The Yeh–Berkowitz slab term: limits and scaling

On what is being corrected. Point charges qᵢ sit at lateral positions ρᵢ and heights 0 ≤ zᵢ ≤ h in a cell of area A, repeated on a two-dimensional lattice with reciprocal vectors G. The electrostatic energy per cell of this single slab is E₂. A three-dimensional Ewald sum repeats the slab along its normal with period L > h and gives the energy E₃, defined with the wave vector k = 0 left out. The cell volume is V = AL and the gap is w = L − h. Formulas are in Gaussian units; in SI each product of two charges is divided by 4πε₀. With the moments Q = Σqᵢ, M = Σqᵢzᵢ and S = Σqᵢzᵢ², the relation to be derived and examined is

E₂ = E₃ + U + R,   U = (2π/V)(M² − QS − Q²L²/12).   (1)

U is the slab term and R the residual. The heights must be those of one unbroken slab, since moving a charge by L leaves E₃ unchanged but alters M.

On the model behind the numbers. A water film on Pt(111) is represented by a hexagonal cell of 6 × 6 surface sites with an assumed spacing of 0.28 nm. The cell side is a = 1.68 nm and the area is A = √3a²/2 = 2.44 nm². The metal has an assumed thickness h_m = 0.7 nm and the film on top of it an assumed thickness h_f = 1.3 nm, so h = 2 nm. The period is L = 4 nm, which leaves w = 2 nm. All energies, fields and crossovers below are this model's.

On where the 12 comes from. Solving Poisson's equation for each lateral Fourier component gives the potential of a unit charge and its lateral images,

φ₂ = −2π|z|/A + (2π/A) Σ′ cos(G·ρ) exp(−G|z|)/G,   (2)

where the prime omits G = 0 and a scalar G is the length of the vector. Equation (2) fixes the zero of potential: the lateral mean vanishes in the plane of the charge. The three-dimensional counterpart is φ₃ = (4π/V) Σ cos(k·r)/k², summed over k ≠ 0. For |z| < L its terms with G = 0 are the Fourier series of a parabola, with n = 1, 2, …:

[2L/(πA)] Σ cos(2πnz/L)/n² = (2π/V)(z² − L|z| + L²/6).

For each G ≠ 0 the copies displaced by nonzero multiples of L add a geometric series to exp(−G|z|), with sum 2cosh(Gz)/(exp(GL) − 1). Subtraction leaves

φ₂ − φ₃ = −(2π/V)(z² + L²/6) − (4π/A) Σ′ cos(G·ρ) cosh(Gz)/[G(exp(GL) − 1)].   (3)

The Coulomb singularity has cancelled, so E₂ − E₃ is half the sum of qᵢqⱼ(φ₂ − φ₃) over all i and j, including i = j. Because ΣΣ qᵢqⱼ(zᵢ − zⱼ)² = 2QS − 2M², the first part of (3) gives U. Its L²/12 is the L²/6 of the parabola times the 1/2 that prevents double counting. The second part gives

R = −(2π/A) Σ′ exp(−Gw) Re(C₊C₋*)/[G(1 − exp(−GL))],   (4)

C₊ = Σ qⱼ exp(iG·ρⱼ − G(h − zⱼ)),   C₋ = Σ qⱼ exp(iG·ρⱼ − Gzⱼ).

The amplitudes C₊ and C₋ weight the charges by their nearness to the top and bottom faces, and the star denotes complex conjugation.

On a constant hidden in E₃. Leaving out k = 0 gives φ₃ a zero cell average. In an Ewald splitting with parameter κ, the lattice sum of the real-space kernel erfc(κr)/r has the cell average π/(κ²V), which must be subtracted. The E₃ of (1) therefore includes the term −πQ²/(2κ²V), and no part of (1) depends on κ.

On the words "slab order". For Q = 0 the first term of (2), summed over a layer, is constant on each side of that layer, and another neutral layer has no energy in a constant potential. The layers then interact through the terms with G ≠ 0, which contribute −R per cell. Completing each layer before adding the next thus gives E₂ − R = E₃ + U, with U = 2πM²/V. For Q ≠ 0 two layers a distance nL apart have the mean interaction −2πQ²nL/A per cell. The layer sum then diverges, and (1) is a relation between two separately defined energies.

On how flat the summation region must be. By the shape theorem for lattice sums of neutral cells, images summed inside a growing ellipsoid in vacuum add to E₃ the boundary term (2π/V) Σ N_α M_α². Here M_α are the components of the cell dipole along the axes, with M_z = M, and N_α are the depolarisation factors, which sum to 1. For a spheroid about z whose polar radius is u times its equatorial radius,

N_z = ∫₀¹ x² dx/[u² + (1 − u²)x²].

A sphere has N_z = 1/3. For u < 1 the integral is [1 − u arccos(u)/√(1 − u²)]/(1 − u²), which expands as 1 − πu/2 + 2u² + …, and each lateral factor starts as πu/4. The slab limit is approached linearly in u: at u = 0.1 the factor is N_z = 0.861. For u ≫ 1 the integral tends to (ln 2u − 1)/u², so for a dipole along z the uncorrected E₃ is the sum taken in needle order.

On dimensions. Coulomb's law contains no length. At fixed lateral cell shape and fractional positions within the slab, every energy in (1) is q²/a times a function of h/a, L/a and the charge ratios, where q is one of the charges. Stretching all lengths by λ divides each energy by λ and each force by λ². The two corrections use the lateral size differently. U contains it as the prefactor 1/A, while R contains it in the exponents through G₁w and G₁h, where G₁ is the length of the shortest nonzero reciprocal vector. A prescribed ratio L/h therefore does not fix the residual, because it leaves G₁w free.

On the period, for a rigid neutral slab. Let Q = 0 and M = M₀. By (2) the mean potential above the isolated slab exceeds that below it by Δ = 4πM₀/A, or M₀/(ε₀A) in SI. The slab term and its force along z become

U = AΔ²/(8πL),   Fᵢ = −∂U/∂zᵢ = −4πqᵢM₀/V = −qᵢΔ/L.

A periodic potential has to lose the step Δ again within one period, so the uncorrected sum contains a uniform field +Δ/L, which this force cancels. At fixed Δ the energy is proportional to A and the force is independent of A. Widening the cell reduces neither the error per area nor the error in the force.

An assumed step Δ = 1 V corresponds to M₀ = 0.135 e·nm, with e the elementary charge. It gives U = 16.9 meV and a field of 0.250 V/nm. Bringing U down to a tolerance τ = 1 meV by adding vacuum would take L = 67.5 nm.

On a slab that can polarise. Take the slab neutral and laterally uniform, so that R = 0, with the metal an ideal conductor and the film a linear dielectric of permittivity ε. An outside normal field f induces the dipole Ah_m f/(4π) in the metal and Ah_f(1 − 1/ε)f/(4π) in the film. The total is Aℓf/(4π), with the response length

ℓ = h_m + h_f(1 − 1/ε) = h − b,   b = h_f/ε.

The energy of the isolated slab, measured from its minimum, is then W = 2π(M − M₀)²/(Aℓ). A calculation without the slab term minimises W − 2πM²/V instead. Since ℓ < L this function has a minimum, at

M = M₀L/(L − ℓ),   with energy −2πM₀²/[A(L − ℓ)].

Dipole, energy error and spurious field all exceed their rigid values by the factor L/(L − ℓ), which is 1 + ℓ/L + … for L ≫ ℓ. The field in the gap is 4πM/V = Δ/(w + b). For w ≫ b it is (Δ/w)(1 − b/w + …), and for w ≪ b it saturates as (Δ/b)(1 − w/b + …). The crossover lies at w = b. The metal thickness has dropped out of this field, so lengthening the cell by adding metal does not reduce it.

With an assumed ε = 10, the lengths are ℓ = 1.87 nm and b = 0.130 nm. The enhancement factor is 1.88, the energy error has magnitude 31.7 meV, and the gap field is 0.469 V/nm. Give the bare lower face the compiled work function of Pt(111), 5.91 eV (listed by Tran 2019). The covered face of the model then has a work function lower by eΔ, namely 4.91 eV. Without the slab term the potential energy of an electron changes by 0.939 eV across the gap, which leaves no flat vacuum level from which to read either value.

On temperature and area. Let M be a classical coordinate with the Boltzmann weight exp(−W/(k_B T)) of the isolated slab. This Gaussian has mean M₀ and variance k_B T Aℓ/(4π), so the mean slab term is

⟨U⟩ = AΔ²/(8πL) + k_B T ℓ/(2L).

The second part is independent of area and survives when the mean dipole vanishes. The two parts are equal at A_T = 4πk_B T ℓ/Δ², whatever the period. Fluctuations dominate for A ≪ A_T and the mean dipole for A ≫ A_T, with relative corrections A/A_T and A_T/A respectively. At T = 300 K the thermal part is 6.04 meV and A_T = 0.875 nm².

On the force when there is a net charge. Differentiating the full U of (1) gives

Fᵢ = −(4πqᵢ/V)(M − Qzᵢ)

along z and no lateral force. These forces sum to zero, so U is independent of the origin of z, although M² by itself is not. The part in Qzᵢ cancels the field −4πQz/V of the uniform background −Q/V that is implied by leaving out k = 0. The term in L² exerts no force, but it enters energy differences between states of different Q². Adding a constant C to φ₂ would add CQ²/2 to both E₂ and U, so for Q ≠ 0 equation (1) holds with the zero of potential chosen in (2).

On small and large net charge. Add a charge Q at a height t above the midplane of a rigid double layer of dipole M₀, and put the origin on the added charge. Then M = M₀ and S = −2M₀t, so

U = (2π/V)(M₀² + 2QM₀t − Q²L²/12).

For small Q the leading correction to the neutral value is linear, QΔt/L. For large Q the term −(π/6)Q²L/A dominates. The slab term is positive between its two zeros,

Q± = (12M₀/L²)[t ± √(t² + L²/12)],

which for |t| ≪ L are ±√12 M₀/L + 12M₀t/L² + …. The window in which U stays positive therefore closes as 1/L. The limits Q → 0 and L → ∞ do not commute: U tends to zero with growing L at Q = 0, and to −∞ at any other Q. Since E₂ does not depend on L, the uncorrected E₃ of a charged slab grows as (π/6)Q²L/A.

For an assumed t = 0.5 nm the zeros are Q₊ = 0.178 e and Q₋ = −0.0768 e. At Q = e the three terms of U are, in order, 0.0169 eV, 0.125 eV and −1.23 eV. The last term outweighs the other two for L > 1.36 nm. This length is below h, so U is negative at every admissible period for this charge.

On which length sets the exponent. Neither amplitude in (4) can exceed P = Σ|qᵢ| in modulus, so

|R| ≤ (2πP²/A) Σ′ exp(−Gw)/[G(1 − exp(−GL))].

For G₁w ≫ 1 the shortest vectors dominate and the bound falls as exp(−G₁w). Differentiating an amplitude with respect to a position brings down a factor G, so the residual forces have the same exponent. One has G₁ = 2π/d, where d is the largest spacing between rows of the lateral lattice. A rectangular cell with sides L_x ≥ L_y has d = L_x and the decay exp(−2πw/L_x), set by the longer side. The hexagonal cell has d = √3a/2 and G₁ = 4π/(√3a). In the model the decay length is 1/G₁ = 0.232 nm, and putting the side a in place of d would overstate the exponential by a factor of 3.18.

On lateral order. Suppose the metal carries fixed charges that repeat from one surface site to the next. Their phase factors then sum to zero unless G belongs to the reciprocal lattice of the primitive surface cell, whose shortest vector in the model has length 6G₁. At G₁ the film charges alone contribute. They lie at z ≥ h_m, so C₋ carries a factor of at most exp(−G₁h_m) = 0.0487, and the gap in the leading exponent becomes w + h_m. By the same cancellation, repeating a whole configuration laterally in a larger cell leaves R/A unchanged.

On a test pair. To follow R through all regimes, put +q at z = h and −q at z = 0 on the same normal, so that M = qh. Then (4) becomes

R = (4πq²/A) Σ′ (cosh Gh − 1)/[G(exp(GL) − 1)]
 = (2πq²/A) Σ′ exp(−Gw)(1 − exp(−Gh))²/[G(1 − exp(−GL))].   (5)

The hexagonal lattice has six vectors of length G₁, six of length √3G₁, and AG₁ = 2πa. The numbers for the pair use q = e.

On a wide gap. For G₁h ≫ 1 the two brackets containing h and L in the second line of (5) tend to 1. If also G₁w ≫ 1, the first two shells give

R = (6q²/a) exp(−G₁w) [1 + exp(−(√3 − 1)G₁w)/√3 + …].   (6)

To leading order the tolerance τ is met at w = ln[6q²/(aτ)]/G₁, which is 1.98 nm, and each further factor of ten costs 0.533 nm of gap. Without the slab term the same pair would need L = 2πq²h²/(Aτ) = 1.48 × 10⁴ nm. The correction thus replaces a period proportional to 1/τ by a gap logarithmic in 1/τ.

On a narrow gap. Still for G₁h ≫ 1, comparison of (5) with (2) shows that R = q²[φ₂ + 2πw/A], with φ₂ taken on the axis at height w. Near the charge φ₂ is 1/w plus a smooth function even in w, so φ₂ = 1/w − c₁/a + O(w²/a³). This limit defines a constant of the hexagonal lattice, c₁ = 4.213. Hence

R = (q²/w)[1 − c₁w/a + (4π/√3)(w/a)² + O(w³/a³)].   (7)

The leading term removes the bare Coulomb attraction between the top charge and the image of the bottom charge across the gap. The power law gives way to the exponential (6) when G₁w is of order 1. Equating (7) to U = 2πq²h²/V gives w = 0.14 nm, the gap below which the residual of the pair exceeds its slab term.

The passage from the power law (7) to the exponential (6) is seen by plotting the full sum (5) and the two leading terms against the gap, for q = e at fixed h = 2 nm and a = 1.68 nm. The residual approaches q²/w for G₁w ≪ 1, crosses the slab term near w = 0.14 nm and then joins the exponential, reaching the tolerance τ at w = 1.98 nm. The slab term falls only as 1/(h + w) and stays at several eV throughout.

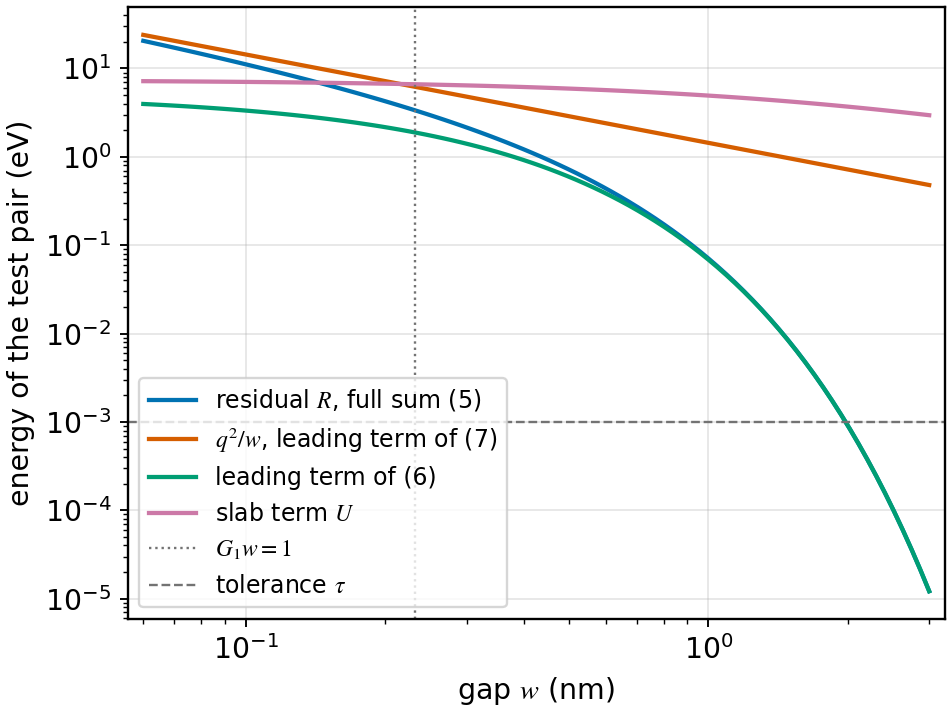

The table gives U, the full sum (5) and the leading term of (6) at fixed h.

w (nm) | U (eV) | R (meV) | leading term (meV)
0.2 | 6.73 | 4260 | 2170
0.5 | 5.92 | 716 | 594
1.0 | 4.94 | 70.7 | 68.5
2.0 | 3.70 | 0.913 | 0.912
4.0 | 2.47 | 1.62 × 10⁻⁴ | 1.62 × 10⁻⁴

From the first row to the last, U falls by a factor of 2.73 and R by a factor of 2.6 × 10⁷.

On a thin slab. For G₁h ≪ 1 and G₁L ≫ 1, expand the hyperbolic cosine in the first shell of (5). This gives

R/U = 6(G₁L) exp(−G₁L)[1 + (G₁h)²/12 + …].

Both terms now scale as M², and their leading ratio depends on L/a alone. The crossover to the thick slab lies at G₁h of order 1. Beyond it the residual at fixed gap stops growing with h, because the factor (1 − exp(−Gh))² in (5) saturates.

On a wide cell. The summand in the first line of (5) tends to h²/(2L) as G → 0, and multiplying this by 4πq²/A gives U. The slab term is thus the missing G = 0 member of the same sum. Poisson's summation formula turns the completed sum into one over the lateral lattice vectors ρ:

U + R = 2q² Σ ∫₀^∞ J₀(Gρ)(cosh Gh − 1)/(exp(GL) − 1) dG,

with J₀ the Bessel function. For ρ = 0, expanding the hyperbolic cosine and integrating term by term gives, with η = h/L and ζ the Riemann zeta function,

K = (2q²/L)[ζ(3)η² + ζ(5)η⁴ + ζ(7)η⁶ + …].

For ρ ≫ L the integral is governed by the small-G expansion of the factor multiplying J₀, which is Gh²/(2L) − G²h²/4 + …. Differentiating ∫₀^∞ J₀(Gρ) exp(−Gz) dG = 1/√(ρ² + z²) at z = 0 shows that odd powers of G contribute nothing and that G² contributes −1/ρ³. For a ≫ L, therefore,

U + R = K + c₃M²/(2a³) + …,

where c₃ = Σ(a/ρ)³ = 11.03, summed over the nonzero vectors of the hexagonal lattice.

As a grows at fixed L, the error of E₃ tends to the constant K, while U vanishes as 1/A. For a single dipole in a widening cell the slab term thus removes a vanishing fraction of the error. The crossover, defined by U = K, lies at A = 2πq²h²/(LK), which for small η is [πL²/ζ(3)][1 − ζ(5)η²/ζ(3) + …]. With the model's h and L, the full series gives K = 0.278 eV and a crossover at the cell side a = 6.13 nm.

The model's own cell is narrower than this, and it has G₁w = 8.64 and G₁h = 8.64. It therefore lies in the regime of (6), where the residual of the pair is 2.5 × 10⁻⁴ times its slab term.